# Holding current of a shunted latch: limits and scaling

## The edge of saturation

**Student:** The two parasitic transistors feed each other's bases, so they should latch once the product of their gains exceeds 1. Why should there be a minimum current as well?

**Lecturer:** Because the shunts take current away from the emitters. Take n-well CMOS on a p-type epitaxial layer. A p⁺ region at the supply, the well and the substrate form a pnp transistor. A grounded n⁺ region, the substrate and the well form an npn. The well resistance $R_w$ lies across the pnp emitter junction and the substrate resistance $R_s$ across the npn emitter junction. With forward biases counted positive, the shunts carry

$$I_w=\frac{V_{BEp}}{R_w},\qquad I_s=\frac{V_{BEn}}{R_s}.$$

My premises are a steady state, Ebers–Moll transistors with constant common-emitter gains $\beta_p$ and $\beta_n$, no series resistance, no avalanche multiplication and no added leakage. For now, both emitter voltages are fixed. Write $\alpha=\beta/(1+\beta)$ for each transistor, $G=\beta_n\beta_p$ and $V_T=k_BT/q$. Count emitter, base and collector currents positive in their forward-active directions. Kirchhoff's current law at the well and at the substrate gives

$$I_{Cn}=I_w+I_{Bp},\qquad I_{Cp}=I_s+I_{Bn},\tag{1}$$

so the supply current is $I=I_{Ep}+I_w=I_{En}+I_s=I_{Cp}+I_{Cn}$.

**Student:** You cannot now put $I_C=\alpha I_E$. A latched pair is saturated.

**Lecturer:** Then keep the saturation term. Both collector junctions are the well–substrate junction, with forward bias $V_m$. Adding the two Ebers–Moll relations gives

$$I=\alpha_p(I-I_w)+\alpha_n(I-I_s)-I_m\left(e^{V_m/V_T}-1\right),$$

where $I_m>0$ is the sum of the open-emitter collector saturation currents. Rearranged,

$$(\alpha_p+\alpha_n-1)I-(\alpha_pI_w+\alpha_nI_s)=I_m\left(e^{V_m/V_T}-1\right).$$

The coefficient of $I$ equals $(G-1)/[(\beta_p+1)(\beta_n+1)]$. For $G\le1$ the left side is negative, so $V_m<0$ and the pair is not saturated. For $G>1$ the left side changes sign as $I$ rises. I define the holding current $I_H$ as this edge of saturation, $V_m=0$:

$$I_H=\frac{\alpha_pI_w+\alpha_nI_s}{\alpha_p+\alpha_n-1}=\frac{\beta_p(\beta_n+1)I_w+\beta_n(\beta_p+1)I_s}{\beta_n\beta_p-1}.\tag{2}$$

Saturation requires both your condition $G>1$ and $I>I_H$.

## Dimensional analysis

**Student:** That is six parameters. Must I explore them all separately?

**Lecturer:** No. The holding current, two voltages and two resistances are five quantities built from two units, the volt and the ampere. Buckingham's theorem leaves three groups besides the gains: $I_HR_s/V_{BEn}$, $R_s/R_w$ and $V_{BEp}/V_{BEn}$. The circuit combines the last two into

$$r=\frac{I_w}{I_s}=\frac{V_{BEp}}{V_{BEn}}\frac{R_s}{R_w}.$$

Equation (2) becomes

$$\frac{I_H}{I_s}=K\left(1+\frac{r}{r^*}\right),\qquad K=\frac{\beta_n(\beta_p+1)}{G-1},\qquad r^*=\frac{\alpha_n}{\alpha_p}.\tag{3}$$

There is one current scale and there are three pure numbers, $\beta_n$, $\beta_p$ and $r$. Dividing both resistances by a common factor leaves $r$ unchanged and multiplies $I_H$ by that factor.

For numbers, the epitaxial structure has a given substrate shunt $R_s$ = 5 Ω. I assume $R_w$ = 1000 Ω, $\beta_n$ = 4, $\beta_p$ = 20, $V_{BEn}$ = 0.8 V and $V_{BEp}$ = 0.8 V, so all numerical results belong to this model. Then $I_s$ = 160 mA, $I_w$ = 0.800 mA, $K$ = 1.06, $r$ = 0.00500 and $r^*$ = 0.840. The holding current is **171 mA**.

## Small and large shunts

**Student:** The well resistance is by far the larger one. Surely that is the one to reduce.

**Lecturer:** The shunts enter through their conductances, so test that against the limits. Write (3) as

$$I_H=\frac{KV_{BEn}}{R_s}+I_f,\qquad I_f=\frac{\beta_p(\beta_n+1)}{G-1}I_w.$$

The two terms are equal at $r=r^*$, which means

$$R_s^*=r^*R_w\frac{V_{BEn}}{V_{BEp}}.$$

For $R_s\ll R_s^*$ the leading term is $KV_{BEn}/R_s$, with relative correction $R_s/R_s^*$. For $R_s\gg R_s^*$ the current settles on the floor $I_f$, with relative correction $R_s^*/R_s$. Here $R_s^*$ = 840 Ω and $I_f$ = 1.01 mA.

The substrate resistance $R_s$ is varied in the figure, with $R_w$ = 1000 Ω, $\beta_n$ = 4, $\beta_p$ = 20 and both emitter voltages held fixed. The holding current follows $KV_{BEn}/R_s$ below $R_s^*$ and levels off at $I_f$ above it. A well resistance ten times smaller raises the floor tenfold, but changes $I_H$ little near our $R_s$ = 5 Ω.

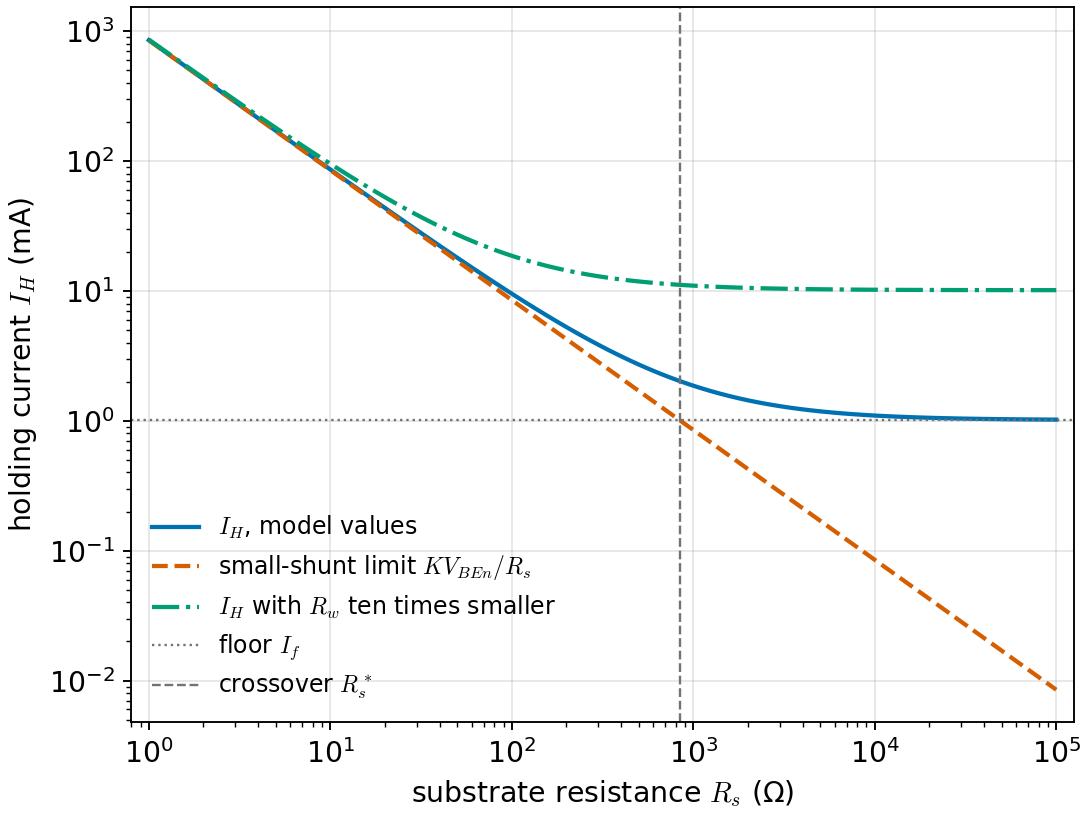

| $R_s$ (Ω) | $KV_{BEn}/R_s$ (mA) | $I_H$ (mA) |
|---|---|---|
| 1 | 851 | 852 |
| 5 | 170 | 171 |
| 50 | 17.0 | 18.0 |
| 840 | 1.01 | 2.03 |
| 5000 | 0.170 | 1.18 |

Now vary $R_w$ at fixed $R_s$. The crossover is $R_w^*=R_sV_{BEp}/(r^*V_{BEn})$, here 5.95 Ω. Far below it, $I_H\simeq I_f\propto1/R_w$ with relative correction $R_w/R_w^*$. Far above it, $I_H\simeq KV_{BEn}/R_s$ with relative correction $R_w^*/R_w$.

Define the sensitivity to a parameter $z$ as $S_z=\partial\ln I_H/\partial\ln z$. Differentiating (3) gives

$$S_{R_s}=-\frac{1}{1+r/r^*},\qquad S_{R_w}=-\frac{r/r^*}{1+r/r^*}.$$

They sum to $-1$, as the common scaling requires. Halving $R_w$ raises our holding current by 0.59 %, and halving $R_s$ raises it by 99.4 %.

## Large gains

**Student:** With high enough gains the base currents vanish. Then the holding current should vanish too.

**Lecturer:** The shunt currents remain. Subtract them from (2):

$$I_H-I_w-I_s=\frac{(\beta_p+1)I_w+(\beta_n+1)I_s}{G-1}>0.\tag{4}$$

So $I_w+I_s$ is a lower bound for all gains with $G>1$. This also shows that both emitter currents, $I_H-I_w$ and $I_H-I_s$, are positive at the edge. To see how the bound is approached, divide the numerator and denominator of (2) by $G$ and expand in the inverse gains:

$$I_H=\frac{(1+1/\beta_n)I_w+(1+1/\beta_p)I_s}{1-1/G}=I_w+I_s+\left(\frac{I_w}{\beta_n}+\frac{I_s}{\beta_p}\right)+\frac{I_w+I_s}{G}+\dots$$

Through zeroth, first and second order this gives 160.8, 169.0 and 171.0 mA, against 171.1 mA from (2).

**Student:** Your indices look crossed. The substrate shunt sits on the npn, yet you divide its current by the pnp gain.

**Lecturer:** Equation (1) shows why. The pnp collector supplies $I_s$, and doing so takes an additional base current $I_s/\beta_p$. At $V_m=0$ each transistor has $I_B=I_C/\beta$, and solving (1) gives

$$I_{Cp}=\frac{\beta_p(\beta_nI_s+I_w)}{G-1},\qquad I_{Cn}=\frac{\beta_n(\beta_pI_w+I_s)}{G-1}.\tag{5}$$

These are 162 mA and 8.91 mA. The small shunt on the npn makes the pnp carry most of the current.

## One gain at a time

**Student:** That expansion needs both gains large. What if I spoil one of them?

**Lecturer:** Fix $\beta_p$ and separate (2) into a constant and a pole:

$$I_H=A+\frac{B}{G-1},\qquad A=I_w+\left(1+\frac1{\beta_p}\right)I_s,\qquad B=(1+\beta_p)\left(I_w+\frac{I_s}{\beta_p}\right).\tag{6}$$

Neither $A$ nor $B$ contains $\beta_n$. For large $\beta_n$ the current approaches the plateau $A$, here 169 mA, with leading correction $B/(\beta_n\beta_p)$. As $\beta_n$ falls toward $1/\beta_p$, the pole dominates and $A$ becomes the correction. The divergence joins this regime to $G\le1$, where no finite current saturates the pair.

The two terms are equal at

$$\beta_n^*=\frac{1+B/A}{\beta_p},\qquad \frac BA=\frac{(1+\beta_p)(1+\beta_pr)}{1+\beta_p+\beta_pr}.$$

For $r\to0$ this gives $\beta_n^*\to2/\beta_p$, so the crossover lies at $G=2$.

**Student:** Then by symmetry the crossover in the other gain is also at $G=2$.

**Lecturer:** The symmetry of (2) exchanges the shunts along with the gains, and our shunts are unequal. At fixed $\beta_n$ we have $I_H=A'+B'/(G-1)$, with

$$A'=I_s+\left(1+\frac1{\beta_n}\right)I_w,\qquad B'=(1+\beta_n)\left(I_s+\frac{I_w}{\beta_n}\right).$$

The plateau is now $A'$, here 161 mA, with leading correction $B'/G$, and the pole lies at $\beta_p=1/\beta_n$. The crossover is $\beta_p^*=(1+B'/A')/\beta_n$. For $r\to0$ we find $B'/A'\to1+\beta_n$, hence $\beta_p^*\to1+2/\beta_n$. In that limit the pnp crossover stays above 1 however large $\beta_n$ is.

Differentiating the two forms gives

$$S_{\beta_n}=-\frac{BG}{(G-1)^2I_H},\qquad S_{\beta_p}=-\frac{B'G}{(G-1)^2I_H}.$$

In each row of the following table the other parameters keep their model values.

| Parameter | Model value | Crossover | Sensitivity |
|---|---|---|---|
| $R_s$ | 5 Ω | 840 Ω | −0.994 |
| $R_w$ | 1000 Ω | 5.95 Ω | −0.00592 |
| $\beta_n$ | 4 | 0.105 | −0.0138 |
| $\beta_p$ | 20 | 1.49 | −0.0600 |

The model lies on the plateau side of the crossover in $R_w$ and in both gains, and on the $1/R_s$ side in the substrate shunt. Doubling $I_H$ with one parameter takes a reduction of $\beta_n$ by a factor of 38.7, of $\beta_p$ by 14.8, or of $R_s$ by 2.01.

## Leakage

**Student:** You dropped leakage without saying what it must be small against.

**Lecturer:** The junction's own Ebers–Moll term vanishes at $V_m=0$. Add a separate current $I_L$ flowing from well to substrate, so that $I=I_{Cp}+I_{Cn}+I_L$. The edge moves to

$$I_H(I_L)=I_H(0)\left(1-\frac{I_L}{\alpha_pI_w+\alpha_nI_s}\right).$$

The comparison current is therefore $\alpha_pI_w+\alpha_nI_s$, here 129 mA. This linear law presupposes that both emitters conduct, so $I_H(I_L)$ must exceed both shunt currents. Since our $I_s$ exceeds $I_w$, the npn emitter current reaches zero first, at $I_L=\alpha_pI_w+(1-\alpha_p)I_s$. That is 8.38 mA, and up to there the holding current falls by at most 6.5 %.

## Letting the emitter voltages move

**Student:** I still object to the fixed voltages. Your currents span decades, and a junction voltage depends on its current.

**Lecturer:** Then drop that premise. At $V_m=0$ the Ebers–Moll equations give

$$I_{Cn}=I_{0n}\left(e^{V_{BEn}/V_T}-1\right),\qquad I_{Cp}=I_{0p}\left(e^{V_{BEp}/V_T}-1\right),\tag{7}$$

with transport saturation currents $I_{0n}$ and $I_{0p}$. Equations (2) and (5) still hold, but the voltages in them must now satisfy (7).

Take $R_w\to\infty$ and put $x=V_{BEn}/V_T$. Equation (5) gives $I_{Cn}=\beta_nV_Tx/[(G-1)R_s]$, so

$$\frac{e^x-1}{x}=\Lambda,\qquad \Lambda=\frac{\beta_nV_T}{(G-1)R_sI_{0n}},\qquad I_H=\frac{KV_Tx}{R_s}.\tag{8}$$

At fixed gains, the single group $\Lambda$ controls how $x$ depends on $V_T$, $R_s$ and $I_{0n}$. The function $(e^x-1)/x$ rises monotonically from 1, so there is one positive root for $\Lambda>1$ and none otherwise.

Near $\Lambda=1$, inverting $1+x/2+x^2/6+\dots=\Lambda$ gives

$$x=2(\Lambda-1)-\tfrac43(\Lambda-1)^2+\dots$$

The holding current thus reaches zero at the finite resistance $R_0=\beta_nV_T/[(G-1)I_{0n}]$.

For large $\Lambda$, write (8) as $x=\ln(1+\Lambda x)\simeq L+\ln x$, with $L=\ln\Lambda$. Iterating from $x=L$ gives

$$x=L+\ln L+\frac{\ln L}{L}+\dots$$

The crossover between the linear and logarithmic regimes lies at $x$ of order 1, where $R_s$ is comparable to $R_0$.

**Student:** So the inverse law in $R_s$ is wrong.

**Lecturer:** It acquires a logarithmic factor, and so does the pole at $G=1$, because $\Lambda\propto1/[(G-1)R_s]$. Logarithmic differentiation of (8) gives

$$S_{R_s}=-1-\left(\frac{x}{1-e^{-x}}-1\right)^{-1}\simeq-1-\frac1{x-1}\qquad(x\gg1).$$

Take $T$ = 300 K and assume $I_{0n}$ = 1 × 10⁻¹⁶ A and $I_{0p}$ = 1 × 10⁻¹⁶ A. Then $\Lambda$ = 2.62 × 10¹² and $R_0$ = 1.31 × 10¹³ Ω, so our shunt lies deep in the logarithmic regime. The root is $x$ = 32.061, and the three-term expansion gives 32.064. The holding current is 176 mA, with sensitivity −1.032.

Restoring the finite $R_w$ and solving (5) and (7) together numerically gives $V_{BEn}$ = 0.832 V, $V_{BEp}$ = 0.906 V and $I_H$ = 178 mA. This is 4.0 % above the result for the assumed fixed voltages.

## A limit on the shunt

**Student:** Can I exclude the saturated state without knowing the gains?

**Lecturer:** Yes, if the current is limited. Return to fixed voltages and no leakage, and assume a supply that delivers at most $I_{\max}$ = 100 mA. The saturated state is excluded when $I_H>I_{\max}$. For known gains and $I_{\max}>I_f$, this means

$$R_s<\frac{KV_{BEn}}{I_{\max}-I_f},$$

which is 8.59 Ω here. By the bound (4), the condition $I_w+I_s\ge I_{\max}$ suffices whatever the gains. For $I_{\max}>I_w$ it reads

$$R_s\le\frac{V_{BEn}}{I_{\max}-I_w},$$

which is 8.06 Ω. The 5 Ω shunt meets this stricter condition, so in the model that supply cannot hold the pair in saturation for any values of $\beta_n$ and $\beta_p$.